Period limits for subwavelength, reflecting and radiating gratings

The guide and the question

A silicon core carries light along z at the vacuum wavelength λ = 3800 nm. Silicon strips with air slots between them hold it from both sides and repeat with period Λ. Along most of the guide the layer beneath the silicon has been removed, so the core hangs in air. In an end section that layer is still in place. How long may the period be before the grating sends light out of the guide, upward or downward?

The model has these inputs:

• The Bloch index is an assumed n_B = 2.2 in both sections, held fixed while Λ varies.
• Air has an assumed index n_a = 1.
• The remaining layer has an assumed index n_b = 1.4.
• The media above and below are uniform, lossless half-spaces. The wafer beneath them is left out.
• Waves that run sideways inside the silicon film are not counted.

All results below are the model's. The time factor is exp(−iωt), k₀ = 2π/λ, and n_B is real, positive and larger than n_a and n_b.

A wrong attempt

This attempt is wrong and ends in a wrong period limit. Read it for the line that fails.

W1. A Bloch wave is exp(ik₀n_B z) times a function of period Λ. Its Fourier series contains the axial indices

n_m = n_B − mλ/Λ, with m = 0, ±1, ±2, …

W2. In a cladding of index n, order m can carry power away if |n_m| < n.

W3. The cladding above the end section is air. The grating is therefore free of radiation as long as order 1 is closed in air.

W4. As Λ grows from small values, n₁ rises from large negative values. It reaches −n_a at

Λ = λ/(n_B + n_a) = 1187.5 nm.

W5. A period of 1100 nm lies below this limit, so the end section is declared free of radiation.

Pause and predict. Lift the end section out, turn it upside down and repeat W3 and W4. Which limit comes out now?

The symptom

After the turn, the remaining layer is the upper cladding. The same recipe now gives

Λ = λ/(n_B + n_b) = 1055.6 nm.

The body is the same, and so are its period and its guided wave. Maxwell's equations themselves prefer no direction in space, so turning the body over together with its claddings only turns its fields and cannot create or remove radiation. A recipe that gives two limits for one body is faulty.

The period of 1100 nm lies between the two limits. For it,

n₁ = n_B − λ/Λ = −1.25.

The sign of n² − n₁² decides whether order 1 can travel in a cladding of index n:

• in air: n_a² − n₁² = −0.574, so the order decays;
• in the remaining layer: n_b² − n₁² = 0.386, so the order travels.

The exit that the attempt missed lies underneath.

The faulty line

W3 is the faulty line. It replaces "closed in every cladding" by "closed in the upper cladding". W1 and W2 stand, and the arithmetic of W4 is right for air alone.

In the suspended section both claddings are air. There the faulty recipe gives the right number, because the side it skips has the same index as the side it checks. The slip comes to light in the end section, where n_b > n_a.

The mended derivation

Step 1: what an order needs in order to leave.

Let y point away from the guide and x point sideways. In a half-space of index n, a plane wave of order m obeys

k_x² + k_y² + k₀²n_m² = k₀²n².

Real k_x and k_y with k_y ≠ 0 exist if and only if |n_m| < n. The exit is then open. Light leaves through it if the Bloch wave has a nonzero amplitude in that order there. "Radiates" below means an open exit with such an amplitude.

Pause and predict. Order 1 has n₁ = n_B − λ/Λ. For which periods does n₁ lie between −n and +n?

Step 2: the window of the first order.

Write the condition as −n < n_B − λ/Λ < n. Rearranged, it reads

n_B − n < λ/Λ < n_B + n.

All three members are positive because n_B > n. Taking reciprocals reverses the order:

λ/(n_B + n) < Λ < λ/(n_B − n).

Step 3: both sides at once.

A larger n lowers the left end of the window and raises the right end. The window of the higher-index cladding therefore contains that of the other. With n_max the larger of the two cladding indices, order 1 has an open exit on at least one side for

λ/(n_B + n_max) < Λ < λ/(n_B − n_max).

This expression is unchanged when the body is turned over, so the symptom has gone.

Step 4: no other order leaves earlier.

Take Λ < λ/(n_B + n_max). Then n₁ < −n_max. For m ≥ 2, n_m is more negative still. For m ≤ −1, n_m exceeds n_B and hence n_max. Order 0 has n₀ = n_B > n_max. Every exit is closed, so the left end of the window is the period limit for freedom from radiation.

Pause and predict. Does radiation stop once Λ passes the right end of the first-order window?

Step 5: the right end.

The argument of Step 2 gives order m ≥ 1 the window

mλ/(n_B + n) < Λ < mλ/(n_B − n).

The second window opens before the first one closes if 2/(n_B + n) < 1/(n_B − n), which means n_B < 3n. Windows m and m + 1 overlap if m > (n_B − n)/(2n). If this holds for m = 1, it holds for every larger m. Both model claddings satisfy n_B < 3n, so some exit stays open for every period beyond the first onset. The right end closes order 1 alone.

The reflecting period

The forward wave has axial index n_B and the backward wave has −n_B. Order 1 of the forward wave matches the backward wave when

n_B − λ/Λ = −n_B, so Λ_B = λ/(2n_B) = 863.6 nm.

To give "near this period" a width, keep these two waves alone and couple them with a real constant κ > 0. Here n_B is the index with this coupling switched off. With the detuning δ = k₀n_B − π/Λ, the slowly varying amplitudes a (forward) and b (backward) obey the lossless coupled-mode equations

da/dz = iδa + iκb,
db/dz = −iκa − iδb.

Pause and predict. Insert a and b proportional to exp(iqz). When does q become imaginary?

The two equations have a nonzero solution if q² = δ² − κ². So q is imaginary for |δ| < κ, and the stop band spans

λ/(2n_B + κλ/π) < Λ < λ/(2n_B − κλ/π).

For an assumed κ = 1000 cm⁻¹ it runs from 840.5 nm to 888.0 nm. At Λ = Λ_B, a grating of length L with no light entering from its far end reflects the power fraction tanh²(κL). For 20 periods this is 0.881.

The subwavelength range

Below Λ_B, λ/Λ exceeds 2n_B. Then n₁ < −n_B, and |n_m| > n_B for every m ≠ 0. For equal k_x, each of these orders decays faster in either cladding than order 0 does, because the squared decay constant is k₀²(n_m² − n²) + k_x². In this sense the grating acts on the guided wave as a subwavelength medium for Λ < λ/(2n_B). The stop band around Λ_B takes away the uppermost part of that range.

The plot below shows the axial index n₁ of order 1 against the period Λ, with λ = 3800 nm and n_B = 2.2 held fixed. As Λ grows, n₁ rises through −n_B at the Bragg period, then through −n_b, where the exit into the remaining layer opens, and only later through −n_a, where the exit into air opens. The marked period of 1100 nm lies between the last two crossings.

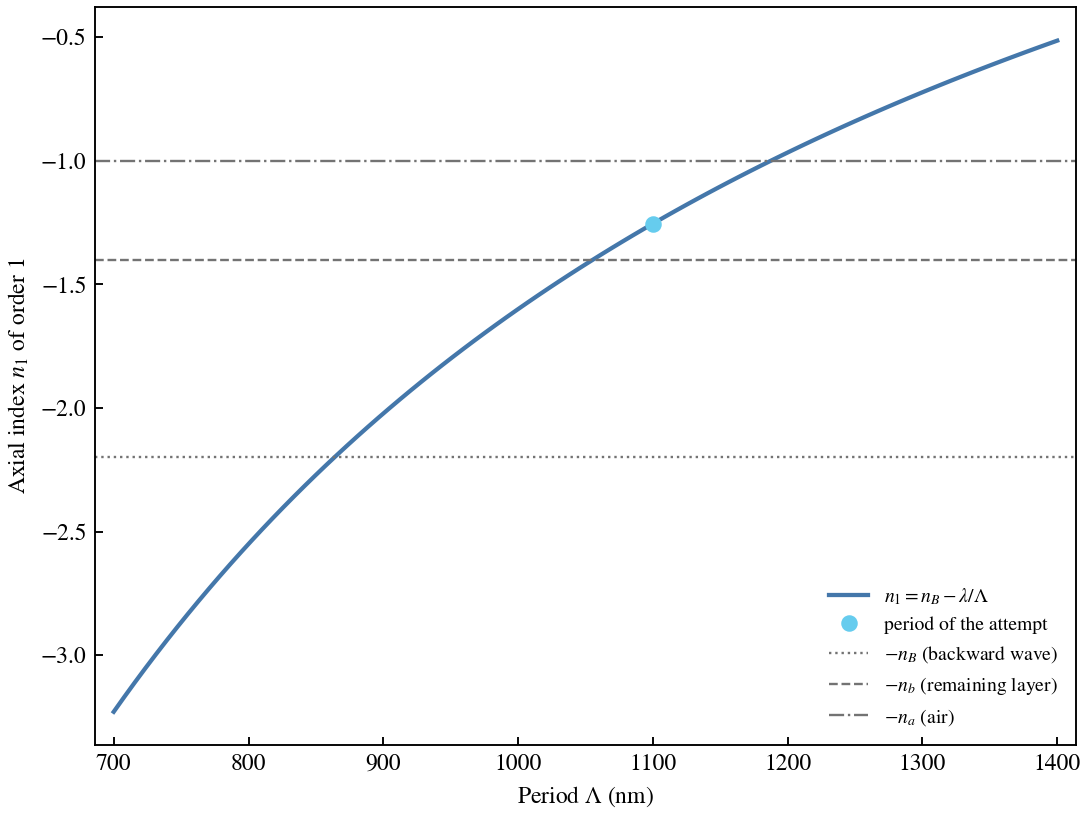

Since n_max < n_B, the Bragg period is shorter than the radiation onset. As the period grows, the end section passes through four ranges:

1. Subwavelength: Λ below 840.5 nm.
2. Reflecting at first order: from there to 888.0 nm.
3. Outside the first-order stop band, with every exit closed: from there to 1055.6 nm.
4. At least one exit open: beyond 1055.6 nm.

The size of the error

The attempt put the onset at 1187.5 nm. The mended limit is 1055.6 nm. The attempt therefore accepts a band of periods 131.9 nm wide in which the first order has an open exit downward. Relative to the correct limit, the overestimate is

(n_b − n_a)/(n_B + n_a) = 12.5 %.

The right end of the first-order window shifts too. Air alone gives λ/(n_B − n_a) = 3166.7 nm, and the remaining layer gives λ/(n_B − n_b) = 4750.0 nm.

For the period of 1100 nm, the direction of any light that order 1 sends into the layer follows from n_b sin θ = n₁, where θ is measured from the plane perpendicular to the guide axis. The result is θ = -63.7°. The minus sign means that the light runs down into the layer with a backward component along z. In the air above, the same order decays. For k_x = 0 its amplitude falls by a factor e over 798 nm.

Test yourself

Problem 1. Sort the periods 600 nm, 1000 nm and 1300 nm for the end section. Predict each answer before reading on.

• 600 nm: n₁ = −4.13. Its magnitude exceeds n_B, and the period lies below the stop band. The grating is subwavelength.
• 1000 nm: n₁ = −1.60. Its magnitude lies between n_b and n_B, and the period lies above the stop band. Every exit is closed.
• 1300 nm: n₁ = −0.723. Its magnitude is below n_a. Exits are open both upward and downward.

Problem 2. The period must stay at 1100 nm. Which index may the layer below have at most if order 1 is to find no open exit there, with n_B unchanged?

The exit is closed for n ≤ |n₁| = λ/Λ − n_B = 1.25. The assumed layer index of 1.4 exceeds this bound, while air lies below it. So the same period is free of radiation in the suspended section and has an open exit downward in the end section.